# The self-repulsion limit on unipolar ion delivery

An ioniser that blows ions of one sign at a charged part has to move them through gas that carries their own space charge. The field of that charge drives the ions apart during the whole transit. The problems below derive the density that survives the transit, an upper bound on it that contains no property of the emitter, and the resulting bound on the delivered current.

**Conventions.** The number density of the ions is $n$, the elementary charge is $e>0$, the mobility is $\mu>0$, and the permittivity of the gas is taken as $\varepsilon_0$. SI units are used in the formulas. The time $t$ is counted along the path of an ion, from the moment it leaves the emission region, where the density is $n_0$.

**Premises.**

1. Every ion carries one elementary charge, all of the same sign, and the gas holds no other free charge.
2. An ion moves with velocity $\mathbf v=\mathbf w+\mu\mathbf E$ if it is positive. Here $\mathbf w$ is the gas velocity, with $\nabla\cdot\mathbf w=0$, and $\mathbf E$ is the electrostatic field. The mobility is the same constant for all ions, and diffusion is left out.
3. Between emitter and target no ions are created or destroyed within the gas. Ions may be lost at solid surfaces.

## Problem 1: The rate of dilution

Find the rate at which the density changes along the path of an ion. Show that electrodes, walls and the charged target do not enter this rate, and that it is the same for negative ions.

### Solution

Since no ions are created or destroyed in the gas, their number obeys the continuity equation

$$\frac{\partial n}{\partial t}+\nabla\cdot(n\mathbf v)=0 .$$

Expanding the divergence of the product gives

$$\frac{\partial n}{\partial t}+\mathbf v\cdot\nabla n=-n\,\nabla\cdot\mathbf v .$$

The left side is the rate of change seen by an observer who travels with the ion. It is written $dn/dt$ from here on.

The gas flow has no divergence and the mobility is constant, so $\nabla\cdot\mathbf v=\mu\,\nabla\cdot\mathbf E$. Gauss's law gives $\nabla\cdot\mathbf E=en/\varepsilon_0$. Together,

$$\frac{dn}{dt}=-\beta n^2,\qquad \beta=\frac{e\mu}{\varepsilon_0}.$$

The coefficient $\beta$ has the unit m³/s, so that $\beta n$ is a rate.

The charges on electrodes, walls and target lie outside the gas. Their field therefore has zero divergence at every point of the gas. It bends the path of an ion and can change the transit time, but it adds nothing to $\nabla\cdot\mathbf v$. The same holds for the gas flow.

For negative ions the velocity is $\mathbf w-\mu\mathbf E$, and Gauss's law reads $\nabla\cdot\mathbf E=-en/\varepsilon_0$. The two minus signs cancel in $\nabla\cdot\mathbf v$, and the rate is unchanged.

## Problem 2: The density after a transit time

Solve the rate equation for the starting density $n_0$. Find the least upper bound on $n(t)$ when $n_0$ may take any positive value.

### Solution

Dividing the rate equation by $-n^2$ turns it into an equation for the reciprocal density:

$$\frac{d}{dt}\left(\frac1n\right)=-\frac1{n^2}\frac{dn}{dt}=\beta .$$

The reciprocal density thus grows at a constant rate, and integration from $0$ to $t$ gives

$$\frac1{n(t)}=\frac1{n_0}+\beta t .$$

Solving for $n$,

$$n(t)=\frac{n_0}{1+\beta n_0t}=\frac{n_0}{1+e\mu n_0t/\varepsilon_0}.$$

Because $1/n_0$ is positive, $1/n(t)$ is larger than $\beta t$. Hence

$$n(t)<n_c(t)=\frac1{\beta t}=\frac{\varepsilon_0}{e\mu t}.$$

This is the self-repulsion limit. The derivative $\partial n/\partial n_0=1/(1+\beta n_0t)^2$ is positive, so a stronger emitter does deliver a higher density. As $n_0\to\infty$ the density tends to $n_c$. No smaller number could therefore serve as the bound, and $n_c$ is the least upper bound.

The rate equation was derived at a point that moves with an ion, without assuming that the cloud is uniform. In a non-uniform cloud the result holds on each path separately, with the $n_0$ and the transit time of that path.

## Problem 3: A check with an expanding ball

A ball of $N$ positive ions with uniform density and initial radius $a_0$ is released in still gas, far from all other charges and conductors. Find its radius from the motion of its surface, and compare the density with Problem 2.

### Solution

At the surface, at radius $a$, the field of the ball is that of a point charge $Ne$ at its centre. The surface ions move outward with the speed

$$\frac{da}{dt}=\mu\,\frac{Ne}{4\pi\varepsilon_0a^2}=\frac{\beta N}{4\pi a^2}.$$

Multiplying by $3a^2$ gives a constant rate for the cube of the radius, and therefore

$$a^3=a_0^3+\frac{3\beta N}{4\pi}\,t .$$

Inside the ball, Gauss's law gives the field $enr/(3\varepsilon_0)$ at radius $r$. The drift speed is proportional to $r$, so all shells expand by the same factor and the density stays uniform. Its value is

$$n=\frac{3N}{4\pi a^3}=\frac{3N}{4\pi a_0^3+3\beta Nt}.$$

With $n_0=3N/(4\pi a_0^3)$, dividing numerator and denominator by $4\pi a_0^3$ gives

$$n=\frac{n_0}{1+\beta n_0t},$$

in agreement with Problem 2.

The number $N$ has not changed. The ions are spread over a volume that grows at the constant rate $\beta N$. After the time $t$ the ball fills more than $\beta Nt$, however small it was at the start. Doubling the number of ions also doubles the rate at which their volume grows, which is why the bound on the density does not contain $N$.

## Problem 4: A stronger emitter or a shorter transit

Define the loading $x=\beta n_0t=n_0/n_c$.

(a) Express the delivered density as a fraction of $n_c$, and find the loading that gives one half and nine tenths.

(b) For a given loading, decide whether the delivered density gains more from doubling $n_0$ at fixed $t$ or from halving $t$ at fixed $n_0$.

### Solution

**(a)** Dividing the result of Problem 2 by $n_c=1/(\beta t)$ gives

$$f=\frac{n(t)}{n_c}=\frac{x}{1+x},\qquad x=\frac{f}{1-f}.$$

One half of the limit needs $x=1$, which means a starting density equal to $n_c$. Nine tenths needs $x=9$.

**(b)** Doubling $n_0$ doubles the numerator of $n_0/(1+\beta n_0t)$ and changes the loading to $2x$. The density grows by the factor

$$g_n=\frac{2(1+x)}{1+2x}.$$

Halving $t$ leaves the numerator alone and changes the loading to $x/2$. The density grows by the factor

$$g_t=\frac{1+x}{1+x/2}=\frac{2(1+x)}{2+x}.$$

The numerators are equal, so the factor with the smaller denominator is the larger one. The condition $2+x<1+2x$ is the same as $x>1$. Above a loading of 1 the shorter transit gains more, below it the stronger emitter does, and at $x=1$ both give the factor $4/3$.

For large $x$ the factor $g_n$ tends to 1 and $g_t$ tends to 2. A heavily loaded ioniser thus gains almost nothing from more emission, while its delivered density nearly doubles when the transit time is halved.

## Problem 5: Where the missing ions go in a barrel

Gas flows with uniform speed $u$ through a straight, grounded metal barrel of radius $R$ and length $L$. Positive ions enter with the uniform density $n_0$, the state is steady, and the wall absorbs every ion that reaches it. Take the ions to move along the axis with the gas, leaving out the axial field and the end effects.

(a) Find the density along the barrel.

(b) Show that the current to the wall accounts for the whole loss.

(c) Derive a condition under which leaving out the axial field is consistent.

### Solution

**(a)** An ion at distance $z$ from the inlet has travelled for the time $z/u$. Problem 2 gives

$$n(z)=\frac{n_0}{1+\beta n_0z/u}.$$

For this to hold over the whole cross-section, paths from the inlet must reach every point of it. Gauss's law for a thin slice of radius $r$ gives the radial field $E_r=enr/(2\varepsilon_0)$, so an ion drifts outward according to

$$\frac{dr}{dz}=\frac{\mu E_r}{u}=\frac{\beta n r}{2u},\qquad r(z)=r_0\sqrt{1+\beta n_0z/u}.$$

The paths fan out from the axis and fill the cross-section. An ion leaves through the outlet if $r(L)<R$, that is, if it started within the radius $R/\sqrt{1+\beta n_0L/u}$. The area of that inner disc is the fraction $1/(1+\beta n_0L/u)$ of the inlet, which equals $n(L)/n_0$.

**(b)** The current to the wall per unit length is the circumference times the current density there:

$$2\pi R\cdot en\cdot\mu E_r(R)=2\pi R\cdot en\cdot\frac{\beta nR}{2}=\pi R^2e\beta n^2 .$$

From (a), $\beta n^2=-u\,dn/dz$. Integration over the length gives

$$I_{\text{wall}}=\pi R^2eu\,\bigl[n_0-n(L)\bigr].$$

This is the current that enters with the gas minus the current that leaves with it. In the free ball of Problem 3 the ions spread into a larger volume. In the barrel the same spreading carries them into the wall, and the density follows the same law.

**(c)** The radial field and the grounded wall together give the potential

$$\phi=\frac{en(z)}{4\varepsilon_0}\,(R^2-r^2).$$

Its slope along the barrel yields an estimate of the axial field that was left out, $E_z=-\partial\phi/\partial z$. This is largest on the axis. With $dn/dz=-\beta n^2/u$, the axial drift relative to the gas speed is there

$$\frac{\mu E_z}{u}=\left(\frac{\beta nR}{2u}\right)^2 .$$

The density is highest at the inlet, so the condition is $(\beta n_0R/2u)^2\ll1$.

## Problem 6: The limit on the delivered current

For the barrel of Problem 5, find the current $I$ that leaves with the gas in terms of the current $I_0$ that enters with it. Find an upper bound on $I$, and state how this bound depends on the gas speed.

### Solution

The two currents are $I_0=\pi R^2eu\,n_0$ and $I=\pi R^2eu\,n(L)$. Dividing the relation $1/n=1/n_0+\beta t$ by $\pi R^2eu$, with $t=L/u$, gives

$$\frac1I=\frac1{I_0}+\frac1{I_c},\qquad I_c=\frac{\pi R^2eu}{\beta t}=\frac{\varepsilon_0\pi R^2u}{\mu t}.$$

Since $1/I_0$ is positive, $I<I_c$ for every inlet density that meets the condition of Problem 5(c). The elementary charge has cancelled: it raises the charge carried by each ion and lowers the density limit by the same factor.

Replacing $t$ by $L/u$, or $u$ by $L/t$, gives two further forms:

$$I_c=\frac{\varepsilon_0\pi R^2u^2}{\mu L}=\frac{\varepsilon_0\pi R^2L}{\mu t^2}.$$

In a given barrel the bound grows as the square of the gas speed. One factor of $u$ comes from the shorter time for self-repulsion, and the other from the larger gas volume delivered per second.

## Problem 7: Density from an air gun with a transit time of 10 ms

An air-gun ioniser emits ions of one sign, which take 10 ms from the emission region to the outlet. The ions of this model have an assumed mobility of 1.5 cm² V⁻¹ s⁻¹.

(a) Find the limit on the density at the outlet.

(b) Find the delivered density for starting densities of 10⁷, 10⁸, 10⁹ and 10¹⁰ cm⁻³.

(c) For the second of these, compare doubling the starting density with halving the transit time.

### Solution

**(a)** The dilution coefficient is $\beta=e\mu/\varepsilon_0$ = 2.71 × 10⁻⁶ cm³/s. The limit is

$$n_c=\frac{\varepsilon_0}{e\mu t},$$

which gives 3.68 × 10⁷ cm⁻³. No starting density, however high, brings more than this to the outlet under the stated premises.

**(b)** The law $n=n_0/(1+n_0/n_c)$ gives the following values.

| Starting density (cm⁻³) | Delivered density (cm⁻³) | Share of the limit (%) |
|---|---|---|
| 10⁷ | 7.87 × 10⁶ | 21.3 |
| 10⁸ | 2.69 × 10⁷ | 73.1 |
| 10⁹ | 3.55 × 10⁷ | 96.4 |
| 10¹⁰ | 3.67 × 10⁷ | 99.6 |

Between the last two rows the starting density rises tenfold, while the delivered density rises by a factor of 1.03. By Problem 4, nine tenths of the limit is reached at $n_0=9n_c$, which is 3.32 × 10⁸ cm⁻³.

**(c)** At a starting density of 10⁸ cm⁻³ the loading is $x$ = 2.71. This is above 1, so the shorter transit gains more. Doubling the starting density multiplies the delivered density by 1.16. Halving the transit time multiplies it by 1.58.

The delivered density is plotted against the starting density for transit times of 10 ms and 5 ms, with the mobility held at 1.5 cm² V⁻¹ s⁻¹. The two curves nearly coincide at low starting densities. At high ones each levels off at its own limit $n_c$, which is twice as high for the shorter transit.

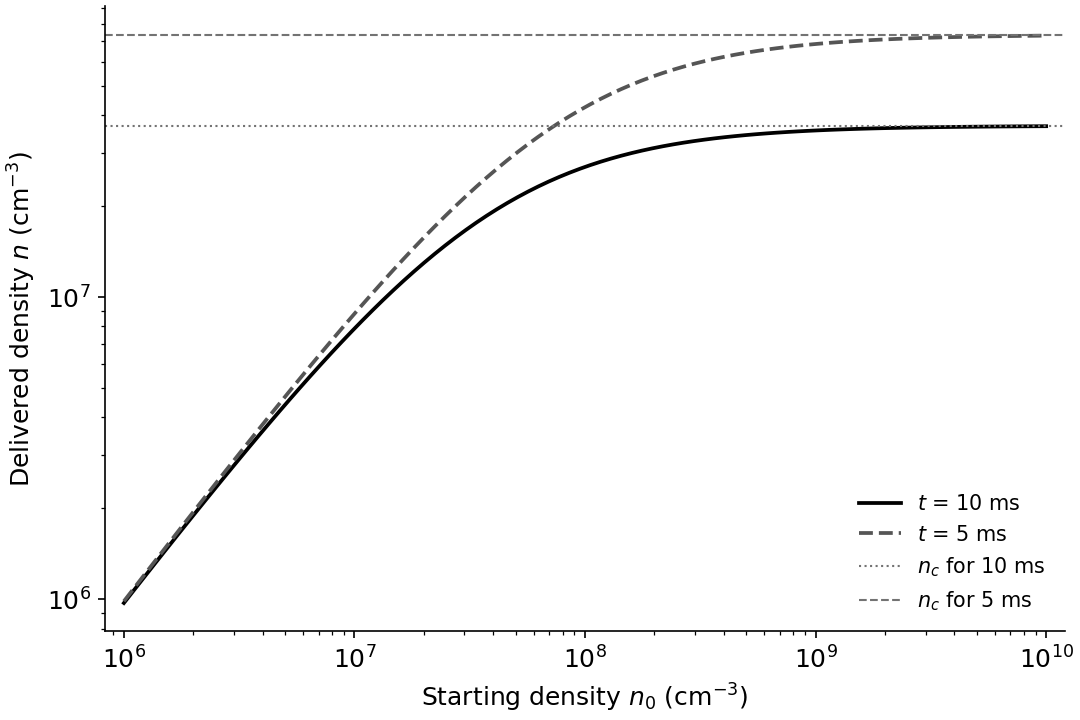

## Problem 8: Current from the air gun and discharge of a plate

The air gun of Problem 7 has a grounded barrel of length 100 mm and radius 5 mm, and works as in Problem 5. It blows positive ions at an isolated metal plate with an assumed constant capacitance of 20 pF to ground. The plate starts at a negative potential of magnitude 1000 V and is to be brought to a magnitude of 100 V. The field of the plate is taken not to reach into the barrel.

(a) Find the upper bound on the delivered current and the shortest discharge time it permits.

(b) Find the current and the discharge time for a starting density of 10⁸ cm⁻³, if the plate collects every ion that leaves the barrel.

(c) Find how the bound on the discharge time changes when the gas speed is doubled in the same barrel.

### Solution

**(a)** The gas speed is $u=L/t$ = 10 m/s. The current bound of Problem 6,

$$I_c=\frac{\varepsilon_0\pi R^2L}{\mu t^2},$$

has the value 4.64 nA. The ions have to bring the charge

$$\Delta Q=C\,(|V_a|-|V_b|),$$

where $V_a$ and $V_b$ are the first and the last potential. This is 18 nC. The plate cannot collect more ions than leave the barrel, so the discharge takes longer than $\Delta Q/I_c$ = 3.88 s.

**(b)** First the condition of Problem 5(c): at the inlet $(\beta n_0R/2u)^2$ = 0.0046, which is below one hundredth, so leaving out the axial field is consistent.

The current that enters with the gas is $I_0=\pi R^2eu\,n_0$ = 12.6 nA. The reciprocal sum of Problem 6 gives a delivered current of 3.39 nA. The remaining 9.20 nA flows to the barrel wall. The current to the plate is constant, and the discharge takes $\Delta Q/I$ = 5.31 s.

**(c)** Doubling the gas speed halves the transit time. The bound $I_c$ is proportional to $u^2$ and rises fourfold, to 18.5 nA. The lower bound on the discharge time falls to one quarter, 0.971 s. At the original gas speed, by contrast, a stronger emitter leaves the bound of 3.88 s where it is.